# Entrance matching and the transmission maximum

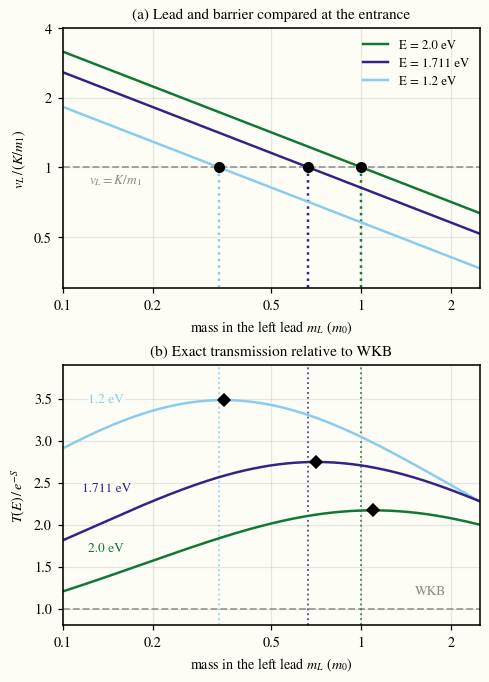

1. **Start with the black dots in (a).** Each marks the lead mass at which $v_L=k/m_L$ equals $K/m_1$, where $k$ is the lead wavenumber, $K$ the decay constant just inside the barrier and $m_1$ the barrier mass. This comparison uses only the entrance plane.

2. **Follow the dotted lines down into (b).** Each arrives close to the black diamond on the curve of the same colour as the line. The diamonds come from exact Airy-function transmission through the whole one-dimensional barrier, exit included. Since the WKB factor $e^{-S}$ does not contain $m_L$, a maximum of the ratio is also a maximum of $T$ at that energy.

3. **Check which side the diamonds fall on.** All three lie to the right of their lines. The curves in (a) fall with mass, so the best lead has $v_L$ slightly below $K/m_1$.

4. **Find the reason in the field.** The barrier edge falls away from the entrance, from $U_0=3.0$ eV at $F=0.591$ eV/nm. The local decay constant therefore shrinks with depth, and the WKB amplitude factor, (decay constant)$^{-1/2}$, grows. This makes the wave's logarithmic slope at the entrance smaller than $K$. Because $v_L\propto m_L^{-1/2}$, the optimum mass rises by the fraction, to first order,

$$\frac{\delta m_L}{m_L}\approx\frac{F}{2K(U_0-E)}.$$

5. **Test it on the gaps between lines and diamonds.** At 1.2 eV, $K=4.86$ nm$^{-1}$ gives $0.591/(2\times4.86\times1.8)\approx3\%$. At 2.0 eV, $K=3.62$ nm$^{-1}$ gives $0.591/(2\times3.62\times1.0)\approx8\%$. On the logarithmic mass axis, equal fractions have equal widths, so the gaps for the light blue and green curves can be compared directly. Their order and approximate size follow the estimate, which omits higher-order terms and reflection from the exit.

Time and hardware: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
